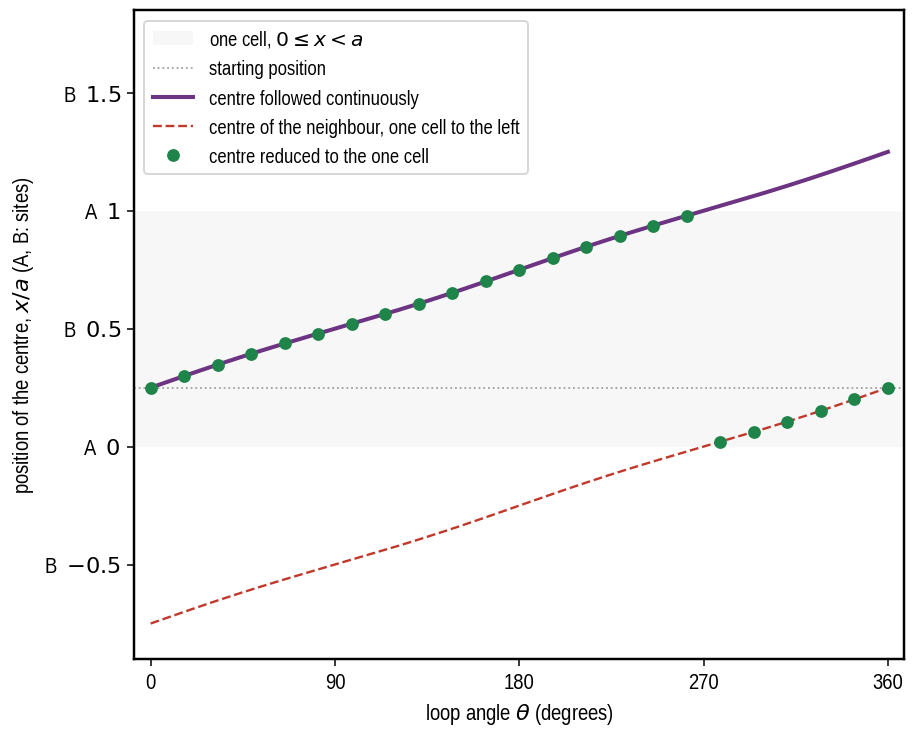

> **Q:** My Berry-phase code gives the electron's centre only modulo the cell length $a$, and after a closed loop it returns the starting value. How do I read the pumped charge from a plot like this, and how many loop points do I need?

**A:** Add the parts of the figure one at a time. It shows a non-interacting Rice–Mele chain with a full lower band. Hopping alternation and site-energy difference are taken slowly once round the gapless point, with the gap open throughout. The "centre" is the mean position of one Wannier function of the filled band.

**1. Green points: what your code returns.** They climb, drop once, and finish on the dotted line where they began. Endpoints alone would therefore give zero displacement. Now look at the two points on either side of the drop, at about $0.98\,a$ and $0.02\,a$. Their raw difference is $-0.96\,a$, but adding one cell makes it $+0.04\,a$, in line with the steps before and after.

**2. Purple curve: the sum of the repaired steps.** Its height above the dotted line at the right edge, in units of $a$, is the number of electrons moved to the right per filled spin channel. Double it if both spin channels are filled.

**3. Red dashed curve: why that number is an integer.** This is the same motion, started one cell to the left. Follow it to $360^\circ$: it arrives exactly where purple set out. The closed loop restores the set of centres, but each centre has taken over its right-hand neighbour's old place. A centre can only end on a member of that set, so its net shift must be a whole number of cells.

**4. Grey band: your choice of cell.** Suppose you reduce to $0.5\le x/a<1.5$ instead. The green points would then start at $1.25\,a$, and their drop would come where purple crosses the first B line. Read that angle off the plot and compare it with the present drop. The drop has moved by half a loop, while the pumped charge is unchanged. So the angle of the drop marks no physical event; only the net number of drops counts.

**How many points?** Repair each step by choosing the smallest displacement modulo $a$. This works only if the true step is shorter than $a/2$. Test it on purple with equal angular intervals:

- **One interval:** the repaired step is zero, which is wrong.
- **Two intervals:** the centre goes from $0.25\,a$ to $0.75\,a$, and $+a/2$ and $-a/2$ fit equally well. No decision is possible.
- **Three intervals:** each step is roughly $a/3$, and the sum is right.

Three is thus the minimum for this loop, but you know that only because purple is drawn. In your own run, refine the loop until every repaired step is well below $a/2$ and further points leave the sum unchanged.